Nitrogen site blocking and boron diffusion in oxynitride

I treat the oxide as a network containing defect sites of total density S, through which boron moves. Nitrogen is present at total density N. A nitrogen atom is either unbound or bound to one site, and a site that holds a nitrogen atom is blocked. I write B for the density of blocked sites, f for that of free sites and n for that of unbound nitrogen, so that

S = f + B,  N = n + B.  (1)

All densities are numbers per unit volume. T is the temperature and k is Boltzmann's constant. My results hold under five premises.

P1. The sites are alike and independent, and each holds at most one nitrogen atom. S is uniform and does not depend on N.

P2. Unbound nitrogen forms an ideal dilute solution on host positions of density M, with n ≪ M.

P3. Binding is in local equilibrium at a uniform, constant temperature, while the total nitrogen profile N(x) stays fixed during the boron anneal.

P4. Boron is dilute, does not enter the balances (1), and feels no electric field.

P5. Each boron jump needs a free site. Jumps are uncorrelated, and their rate is proportional to the local mean value of f. Nitrogen changes neither the jump length, nor the barrier at a free site, nor the number and energy of the places where boron rests between jumps.

Problem 1. The binding constant

Binding one nitrogen atom to a site lowers the free energy by E, apart from the entropy of arrangement. Find the equilibrium relation between B, f and n.

Solution. I count the arrangements of B blocked sites among S, and of n unbound atoms among M positions. With Stirling's formula and n ≪ M, the free energy per unit volume is

g = −EB + kT[B ln(B/S) + f ln(f/S) + n ln(n/M) − n].

By (1), raising B lowers f and n by the same amount. Therefore

dg/dB = −E + kT ln[BM/(fn)],

d²g/dB² = kT(1/B + 1/f + 1/n).

The second derivative is positive. The first runs from −∞ at B = 0 to +∞ where B reaches the smaller of S and N, so g has a single minimum. Setting the slope to zero gives the mass-action law

B = K f n,  K = exp(E/kT)/M.  (2)

In this convention K is an association constant with the dimension of a volume. A larger K means stronger binding, and 1/K is the density of unbound nitrogen at which half the sites are blocked.

Problem 2. The density of free sites

Express f through the total densities S and N and the constant K.

Solution. I put (2) into the two balances (1):

S = f(1 + Kn),  N = n(1 + Kf).  (3)

The second gives n = N/(1 + Kf), so the blocked density is

S − f = KfN/(1 + Kf).

I multiply by 1 + Kf, divide by K and collect powers of f:

f² − uf − S/K = 0,  u = S − N − 1/K.  (4)

The product of the two roots is −S/K, so one is positive and one negative. The left side of (4) equals −S/K at f = 0 and NS at f = S. For N > 0 the positive root therefore lies between 0 and S, as a density of free sites must. It is

f = [u + √(u² + 4S/K)]/2.  (5)

This choice of sign holds for either sign of u, because the square root exceeds |u|.

Problem 3. From free sites to a diffusivity

Derive the boron flux for a film in which f may vary with depth x, and obtain the ratio of the diffusivity D to its nitrogen-free value D₀.

Solution. I group the resting places of boron into planes a jump length a apart. If c is the boron concentration, plane j holds a·cⱼ atoms per unit area. By P5 an atom crosses the gap to plane j + 1 at the rate Γ = γf, where f is taken in that gap and γ is a constant. The reverse jump passes through the same sites and starts from the same energy, so it has the same rate. The net flux across the gap is

J = aΓ(cⱼ − cⱼ₊₁).

For a concentration that varies slowly over one jump length, this relation and the conservation of boron become

J = −D ∂c/∂x,  ∂c/∂t = ∂/∂x (D ∂c/∂x),  D = a²γf.  (6)

The diffusivity stands between the two derivatives because the forward and backward rates across each gap are equal. A uniform boron concentration thus carries no flux, even where the nitrogen density varies. At a boundary between layers I take c and J to be continuous, as (6) requires.

Without nitrogen f = S, so D₀ = a²γS and D/D₀ = f/S. With (5) I obtain the site-blocking law

D/D₀ = [u + √(u² + 4S/K)]/(2S),  u = S − N − 1/K.  (7)

At N = 0 the quantity under the root is (S + 1/K)², and (7) returns D = D₀.

Problem 4. The shape of the law

Write y = D/D₀, ν = N/S and σ = KS. Invert (7). Then find the initial slope, the value at N = S, and the limits of strong and weak binding.

Solution. From (1) and (2), N = B[1 + 1/(Kf)]. With f = Sy and B = S(1 − y), this is

N = (1 − y)[S + 1/(Ky)].  (8)

Equation (8) gives the nitrogen density needed for a chosen diffusivity. It also separates the two parameters: N/(1 − y) is a linear function of 1/y, with intercept S and slope 1/K.

Differentiating (8) gives

dN/dy = −S − 1/(Ky²).

This is negative, so D falls steadily as nitrogen is added. At y = 1 the slope is dy/dN = −K/(1 + σ), and to first order in N

y = 1 − νσ/(1 + σ).

Since 1 − y = B/S, the first nitrogen atoms added are bound with probability σ/(1 + σ).

At N = S, equation (8) reduces to σy² + y − 1 = 0, whose positive root is

y = 2/[1 + √(1 + 4σ)].

For strong binding I let K → ∞ at fixed S and N in (7). Then y tends to (S − N + |S − N|)/(2S), which is 1 − ν for N < S and zero for N ≥ S. Each nitrogen atom removes one site until the sites are used up.

For weak binding I write (8) as KN = (1 − y)(σ + 1/y) and let σ → 0 at fixed KN. The result is y = 1/(1 + KN).

Compared with the strong-binding limit, the full law (7) leaves boron more mobile at every ν > 0, as the plot of D/D₀ against ν shows for σ = 1, 10 and 100. The gap is widest at N = S, where the limit reaches zero but D/D₀ is still 0.0951 for σ = 100 and 0.618 for σ = 1. As binding weakens, the corner there rounds into a gradual decline, because more of the nitrogen stays unbound.

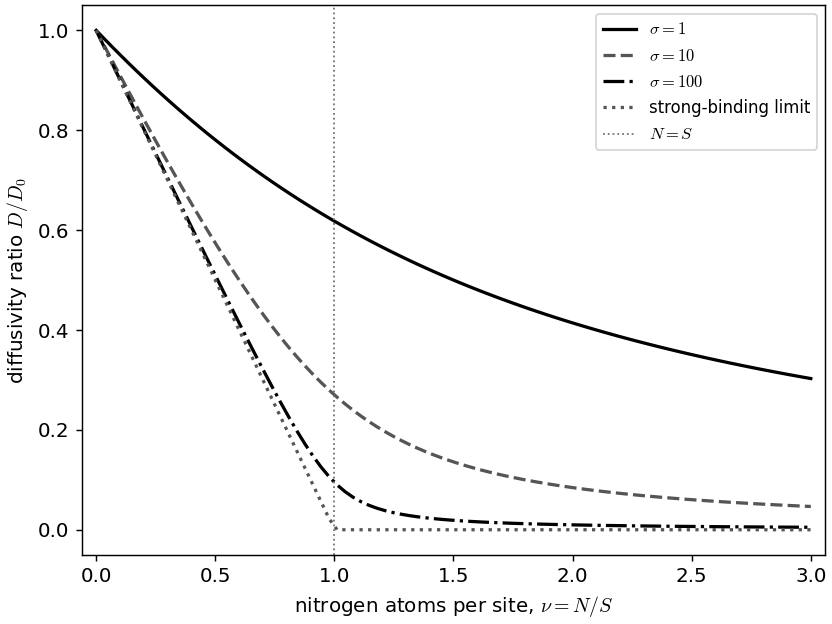

Between these limits, (7) gives the following values of D/D₀ at ν = 1/2, 1, 2 and 5, in that order.

σ = 1:  0.781, 0.618, 0.414, 0.193

σ = 10:  0.574, 0.270, 0.0844, 0.0242

σ = 100:  0.510, 0.0951, 0.00981, 0.00249

Problem 5. The slowing factor

Define r = D₀/D. Show that r is a convex function of N, and find a linear approximation with an error bound for N > S.

Solution. The first of equations (3) gives at once

r = S/f = 1 + Kn.  (9)

The slowing factor is thus linear in the density of unbound nitrogen. To express it through the total density I define

w = −Ku = 1 + K(N − S) = 1 + σ(ν − 1).

Substituting f = S/r into (4) gives r² − wr − σ = 0, with the positive root

r = [w + √(w² + 4σ)]/2.  (10)

Since dw/dν = σ, the derivatives are

dr/dν = σr/√(w² + 4σ),

d²r/dν² = 2σ³/(w² + 4σ)^(3/2).

Both are positive, so r rises with N and is strictly convex. Each added portion of nitrogen raises r by more than the previous equal portion did.

For N > S the quantity w is positive. The quadratic can be written r = w + σ/r, which shows that r > w, and hence

w < r < w + σ/w.  (11)

I may therefore use r ≈ 1 + K(N − S), and the true r exceeds this by a fraction smaller than σ/w². At large N the diffusivity falls as D₀/(KN).

Problem 6. Steady flux through a nonuniform film

A film occupies 0 ≤ x ≤ L. A source holds the boron concentration just inside the face x = 0 at c₀, and a sink holds it at zero at x = L. Find the steady flux. For a fixed nitrogen dose Q = ∫N dx, decide whether a uniform or a concentrated profile blocks boron better. Integrals without stated limits run across the whole film.

Solution. I define a depth weighted by the slowing factor,

ρ(x) = ∫₀ˣ r(x′) dx′,  Λ = ρ(L).

In the steady state the flux has one value Jₛ at every depth, and (6) gives dc/dx = −Jₛr/D₀. Integrating and imposing the two boundary values, I find the steady profile cₛ and the flux:

cₛ(x) = c₀[1 − ρ(x)/Λ],  Jₛ = D₀c₀/Λ.  (12)

So Λ is the thickness of nitrogen-free oxide that passes the same steady flux, and I call it the equivalent thickness. For uniform layers of thickness dᵢ it is the sum of the products rᵢdᵢ, whatever their order.

By (9) and (1),

Λ = L + K∫n dx = L + KQ − K∫B dx.

The last term is negative for Q > 0, which gives an upper bound. Jensen's inequality, applied to the convex function r(N), gives a lower one. Together they read

L·r(Q/L) ≤ Λ < L + KQ,  (13)

where r(Q/L) is the slowing factor at the mean nitrogen density. Equality on the left holds for the uniform profile, which is therefore the weakest steady barrier for a given dose and thickness.

If all the nitrogen lies within a thickness d, then ∫B dx < Sd, and so Λ > L + KQ − σd. Confining the dose, within the dilute range of P2, brings Λ to within σd of the upper bound. A thinner region holds fewer sites, so a smaller part of the dose is bound and a larger part contributes to (9).

Problem 7. The time lag

The film of Problem 6 is free of boron at t = 0, when the source is switched on. Find the long-time form of the dose P(t) that has reached the sink, and bound P(t) at all times.

Solution. I multiply the conservation law ∂c/∂t = −∂J/∂x by ρ(x) and integrate by parts. With ρ(0) = 0, ρ(L) = Λ and dρ/dx = r,

d/dt ∫ρc dx = −ΛJ(L, t) + ∫rJ dx.

By (6), rJ = −D₀ ∂c/∂x, so the last integral equals D₀c₀ at every instant. The dose P is the time integral of J(L, t). Integrating from the empty initial state gives

P(t) = Jₛt − (1/Λ)∫ρc dx.  (14)

The difference cₛ − c obeys the diffusion equation with zero values at both faces, so it decays, and c tends to cₛ. Inserting (12) into (14), I find that P(t) approaches the straight line Jₛ(t − τ), with the time lag

τ = [1/(D₀Λ)] ∫ρ(Λ − ρ) dx.  (15)

For a uniform film ρ = rx, and (15) becomes τ = rL²/(6D₀) = L²/(6D).

By the maximum principle for the diffusion equation, c lies between 0 and cₛ at all times. The subtracted term in (14) then lies between 0 and Jₛτ, so

Jₛ(t − τ) ≤ P(t) ≤ Jₛt.  (16)

In a uniform layer of thickness d, ρ rises linearly from a value α to a value β. That layer contributes

d[Λ(α + β)/2 − (α² + αβ + β²)/3]  (17)

to the integral in (15). The integrand ρ(Λ − ρ) has its maximum Λ²/4 at ρ = Λ/2, so τ ≤ LΛ/(4D₀). Since α and β in (17) depend on which layers come before the given one, the lag can depend on the order of the layers, although the steady flux does not.

Problem 8. Ammonia-nitrided oxide after reoxidation

I model a gate oxide lying between a boron-doped gate, which is the source, and a silicon substrate, which is the sink. The anneal lasts 7200 s at 1273 K. All film parameters below are assumed, and the results belong to this model.

The assumed network parameters are S = 2 × 10²⁰ cm⁻³, M = 4 × 10²² cm⁻³, E = 0.8 eV and D₀ = 10⁻¹⁶ cm²/s. The assumed source concentration is c₀ = 10¹⁸ cm⁻³. I keep these values in every layer, so nitridation and reoxidation act through the nitrogen profile and the thickness.

For the film after ammonia nitridation I assume three layers, listed from the gate side:

surface layer, d₁ = 1 nm, with N₁ = 1.5 × 10²¹ cm⁻³;

middle layer, d₂ = 3 nm, with N₂ = 10²⁰ cm⁻³;

interface layer, d₃ = 1 nm, again with N₁.

I assume that reoxidation does three things. It lowers the nitrogen in the surface layer to N₂. It lowers that in the interface layer to N₃ = 1.2 × 10²¹ cm⁻³. It grows d₄ = 1 nm of nitrogen-free oxide next to the silicon, which buries the interface layer.

(a) Find D/D₀ at each nitrogen level.

(b) Find the equivalent thickness and the steady flux before and after reoxidation, and compare with a plain oxide as thick as the reoxidised film.

(c) Find the time lags, and bound the dose that passes the reoxidised film.

(d) Find how much nitrogen the buried layer must keep for the steady flux to be 5 times smaller than through the plain oxide.

Solution. (a) Equation (2) gives K = 3.67 × 10⁻²⁰ cm³, so σ = 7.35 and 1/K = 2.72 × 10¹⁹ cm⁻³. The law (7) then gives:

at N₁, ν = 7.50, D/D₀ = 0.0204 and r = 48.9;

at N₂, ν = 0.500, D/D₀ = 0.593 and r = 1.69;

at N₃, ν = 6, D/D₀ = 0.0264 and r = 37.9.

The ratio n/M that P2 takes to be small is largest at N₁, where (9) gives 0.033. The middle layer has fewer nitrogen atoms than sites, and more than half of its sites stay free. The buried layer has more nitrogen atoms than sites, so (11) applies. Its linear estimate is w = 37.7, and r exceeds this by less than σ/w², that is, by less than one percent.

(b) Before reoxidation the film is 5.0 nm thick and has

Λ = r(N₁)(d₁ + d₃) + r(N₂)d₂ = 103 nm.

After reoxidation it has the thickness L = 6.0 nm and

Λ = r(N₂)(d₁ + d₂) + r(N₃)d₃ + d₄ = 45.7 nm.

The nitrogen lost from the surface layer removes 47.2 nm of equivalent thickness, and that lost from the interface layer removes 11.0 nm. The new oxide adds back 1 nm. The reoxidised film is therefore thicker and yet a weaker barrier. Its buried layer supplies 83.0 percent of Λ.

From (12) the steady fluxes are:

nitrided film, 9.72 × 10⁶ cm⁻² s⁻¹;

reoxidised film, 2.19 × 10⁷ cm⁻² s⁻¹;

plain oxide, 1.67 × 10⁸ cm⁻² s⁻¹.

Reoxidation raises the flux by a factor of 2.25, and it remains 7.61 times smaller than the flux through the plain oxide.

The reoxidised film holds the nitrogen dose Q = 1.60 × 10¹⁴ cm⁻². For this dose the bounds (13) are 29.6 nm and 64.8 nm, and the layered value lies between them. Putting the mean nitrogen density into (7) would give the lower bound and would overstate the steady flux by a factor of 1.54.

(c) In the nitrided film ρ takes the values 0, 48.9, 54.0 and 103 nm at the successive layer boundaries. In the reoxidised film the first two layers merge, and the values are 0, 6.74, 44.7 and 45.7 nm. Summing the terms (17) in (15), I obtain:

nitrided film, τ = 1.11 × 10⁴ s;

reoxidised film, τ = 2130 s;

plain oxide, τ = 600 s.

Reoxidation shortens the lag by a factor of 5.20, which is larger than the factor by which it raises the flux. Before reoxidation the middle layer sits between two equal barriers, centred on ρ = Λ/2, and the lag reaches 86 percent of its bound LΛ/(4D₀). With the surface barrier gone, the middle layer lies at values of ρ below Λ/2, and the lag reaches 31 percent of the corresponding bound.

The anneal is longer than the lag of the reoxidised film, so both bounds in (16) are positive. The boron dose that enters the silicon lies between 1.11 × 10¹¹ and 1.58 × 10¹¹ cm⁻². For the plain oxide it lies between 1.10 × 10¹² and 1.20 × 10¹² cm⁻². Dividing the lower bound for the plain oxide by the upper bound for the reoxidised film shows that the remaining nitrogen cuts the dose by a factor of at least 6.98.

(d) By (12) the requirement is Λ = 5L. With the other layers unchanged, the buried layer must have

r = [5L − r(N₂)(d₁ + d₂) − d₄]/d₃ = 22.3.

I put y = 1/r into the inverted law (8):

N = (1 − 1/r)(S + r/K) = 7.70 × 10²⁰ cm⁻³.

Since r rises with N, any larger density also meets the requirement. Reoxidation must therefore leave at least 51 percent of the original nitrogen density in the interface layer. The model film keeps 80 percent and meets the requirement.